# Reading a contraction constant from Anderson residuals

**On the step.** Let $g$ be a contraction on $\mathbb R^n$ with constant $c<1$ in the Euclidean norm, and put $F(x)=g(x)-x$, $F_j=F(x_j)$. At depth $m$, choose coefficients with $\sum_j\alpha_j=1$, for $\max(0,k-m)\le j\le k$, that minimise the norm of $\bar F_k=\sum_j\alpha_jF_j$. With $\bar x_k=\sum_j\alpha_jx_j$ and $0<\beta\le1$, the next iterate is $x_{k+1}=\bar x_k+\beta\bar F_k$. The choice $\alpha_k=1$ with all others zero is admissible, so the gain factor obeys

$$\theta_k=\|\bar F_k\|/\|F_k\|\le1 .$$

**On the origin of the rate.** Adding and subtracting $g(\bar x_k)$ gives

$$F_{k+1}=\big[g(\bar x_k+\beta\bar F_k)-g(\bar x_k)\big]+(1-\beta)\bar F_k+E_k,\qquad E_k=F(\bar x_k)-\bar F_k .$$

The bracket has norm at most $\beta c\|\bar F_k\|$. Hence

$$\|F_{k+1}\|\le\theta_k\rho\,\|F_k\|+\|E_k\|,\qquad \rho=1-\beta+\beta c .$$

**On the remainder.** Suppose the Jacobian of $g$ has Lipschitz constant $L$, and $\sum_j|\alpha_j|\le M$. Expand each $F_j$ about $\bar x_k$. The linear terms cancel in the sum, leaving $\|E_k\|\le\frac L2\sum_j|\alpha_j|\,\|x_j-\bar x_k\|^2$. Contraction implies $\|x_i-x_j\|\le\|F_i-F_j\|/(1-c)$. With $f_k$ the largest residual norm among the stored iterates, $\|x_j-\bar x_k\|\le2Mf_k/(1-c)$, and

$$\|E_k\|\le\frac{2LM^3}{(1-c)^2}\,f_k^2 .$$

**On linear maps.** For $g(x)=Ax+b$ the remainder vanishes and

$$F_{k+1}=(I-D)\bar F_k,\qquad D=\beta(I-A).$$

Each step multiplies the residual norm by at most $\theta_k\rho\le\rho$, so convergence is q-linear. Damped iteration, $m=0$, has the guarantee $\rho$ and attains it on an eigenvector of $A$ with eigenvalue $c$.

**The problem.** Let $n_{\rm out}(x)$ be the output density for an input density $x$, and take the damped map $g(x)=x+a[n_{\rm out}(x)-x]$ with $a=0.04$. As a model of a bcc Na cell, assume that $g$ is an affine contraction on two density modes. Then $A=I-a\varepsilon$, where the dielectric matrix $\varepsilon=I-\partial n_{\rm out}/\partial x$ is assumed symmetric, with eigenvalues $\varepsilon_1<\varepsilon_2$. Mode 1 carries a fraction $0<w<1$ of $\|F_0\|^2$. All results belong to this model.

A run with $\beta=1/2$ and $m\ge1$ yields the following norms in units of $\|F_0\|$. They are made for the exercise and rounded, each with an error of at most $h=0.00005$.

| Norm | Symbol | Value |
|---|---|---|
| $\Vert F_1\Vert$ | $r$ | 0.8629 |
| $\Vert\bar F_1\Vert$ | $u$ | 0.7147 |
| $\Vert F_2\Vert$ | $v$ | 0.6954 |

Find $c$, $\varepsilon_1$, $\varepsilon_2$ and $w$, with their errors.

**First divide out the gain.** The observed ratio $v/r=0.8059$ is the product of $\theta_1=u/r=0.8283$ and $s=v/u=0.9730$. Mistaking $v/r$ for $\rho$ would give $c=0.612$. The theorem says instead that $s\le\rho$, or $c\ge1-(1-s)/\beta$. With the least favourable rounding, $s=(v-h)/(u+h)$, this gives $c\ge0.9457$ for an affine contraction with any number of modes.

**From the bound to a value.** The eigenvalues of $D$ are $d_i=\beta a\varepsilon_i$. Contraction and $\beta=1/2$ imply $0<d_1<d_2<1$. In the eigenbasis take $F_0=(\sqrt w,\sqrt{1-w})$, and define $\mu_l=wd_1^l+(1-w)d_2^l$.

The first step gives $F_1=(I-D)F_0$. The mixture $\bar F_1=F_0-tDF_0$, with $t=\alpha_1$, is shortest at $t=\mu_1/\mu_2>1$. It is then orthogonal to $DF_0$, hence parallel to the unit vector $(d_2\sqrt{1-w},-d_1\sqrt w)/\sqrt{\mu_2}$. Applying $I-D$ to that vector gives a vector of length $s$. With $P=d_1d_2$,

$$r^2=1-2\mu_1+\mu_2,\qquad u^2=1-\frac{\mu_1^2}{\mu_2},\qquad s^2=1-\frac{2P\mu_1-P^2}{\mu_2}.$$

**On the choice of roots.** Put $q=1-u^2$. Solving the two quadratic equations gives

$$\mu_1=q-\sqrt{q(r^2-u^2)},\qquad \mu_2=\frac{\mu_1^2}{q},\qquad P=\mu_1-\sqrt{\mu_1^2-\mu_2(1-s^2)} .$$

Both minus signs are forced, since $\mu_1=q/t<q$ and $P<d_1<\mu_1$. The identity $\mu_2=(d_1+d_2)\mu_1-P$ makes $d_1$ and $d_2$ the roots of

$$\mu_1d^2-(\mu_2+P)\,d+P\mu_1=0,$$

and $w=(d_2-\mu_1)/(d_2-d_1)$. The eigenvalues $1-d_i/\beta$ of $A$ come out as 0.9502 and 0.320. The first has the larger modulus and is therefore $c$.

The bound $1-(1-s)/\beta$ stays just below $c$ until mode 1 carries nearly all of the initial residual, whereas the estimate that mistakes $v/r$ for $\rho$ falls well short throughout. Both are plotted against $w$, with $\beta=1/2$ and the eigenvalues of $A$ held at 0.9502 and 0.320. The bound loosens as $w$ approaches 1 because $\bar F_1$ then turns towards mode 2, but at the $w=0.5995$ of this run it is nearly sharp.

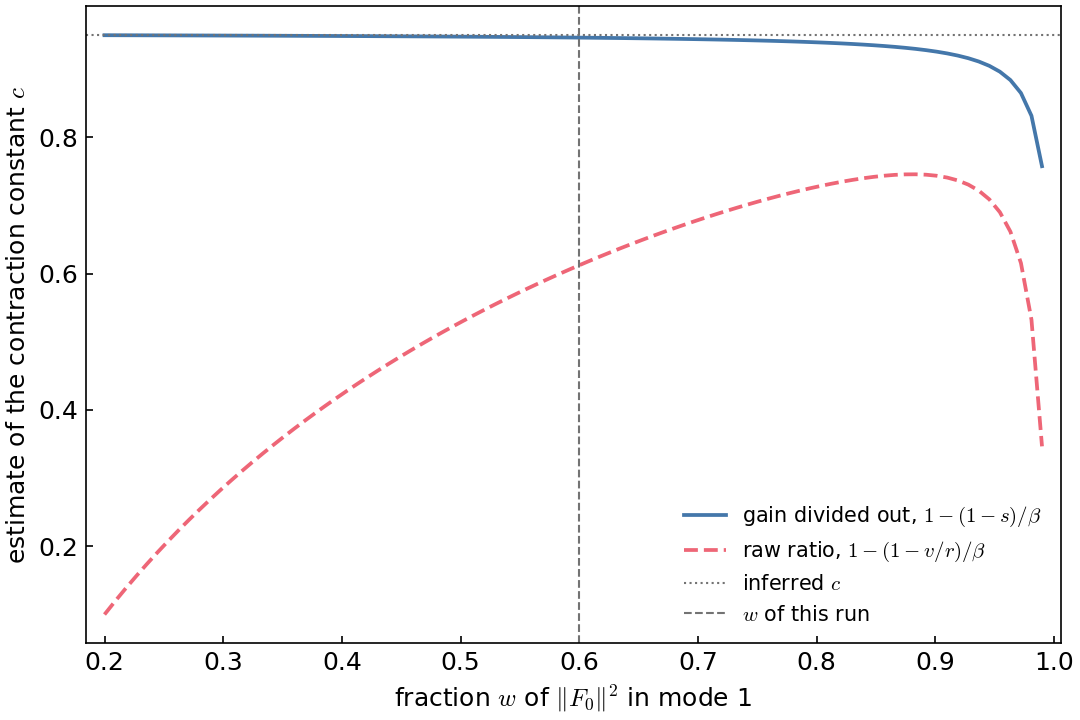

**On how errors carry through.** Differentiating the relations for $r^2$, $u^2$ and $s^2$, with $\delta s=(\delta v-s\,\delta u)/u$, gives

$$\delta\mu_1=\frac{u\,\delta u-t^2r\,\delta r}{t(t-1)},\qquad \delta\mu_2=2(r\,\delta r+\delta\mu_1),$$

$$\delta P=\frac{\tfrac12(1-s^2)\,\delta\mu_2-\mu_2s\,\delta s-P\,\delta\mu_1}{\mu_1-P}.$$

The quadratic for $d$ and the definition of $\mu_1$ then give, for $j\ne i$,

$$\delta d_i=\frac{d_i\,\delta\mu_2+(d_i-\mu_1)\,\delta P-(d_i^2+P)\,\delta\mu_1}{\mu_1(d_i-d_j)},\qquad \delta w=\frac{w\,\delta d_1+(1-w)\,\delta d_2-\delta\mu_1}{d_2-d_1}.$$

Finally $\delta\varepsilon_i=\delta d_i/(\beta a)$ and $\delta c=-\delta d_1/\beta$. For these data,

$$\delta c=0.041\,\delta r-2.29\,\delta u+2.36\,\delta v .$$

An error common to $u$ and $v$ thus has less than a tenth of the effect of the same error in $v$ alone. To first order, the worst-case error of each parameter is $h$ times the sum of the moduli of its three coefficients.

**The answer.** The last column reveals the assumed parameters from which the data were made, and the $c$ they imply.

| Parameter | Inferred | Worst-case error | Generating value |
|---|---|---|---|
| $c$ | 0.9502 | 0.0002 | 0.95 |
| $\varepsilon_1$ | 1.245 | 0.006 | 1.25 |
| $\varepsilon_2$ | 16.99 | 0.02 | 17 |
| $w$ | 0.5995 | 0.0005 | 0.6 |

Each generating value lies within the error interval. Because $\varepsilon_1=(1-c)/a$, its relative error is $c/(1-c)=19$ times that of $c$. The inferred $c$ gives $\rho=0.9751$ for damped iteration and the bound $\theta_1\rho=0.8076$ for the Anderson step, which the observed ratio 0.8059 satisfies.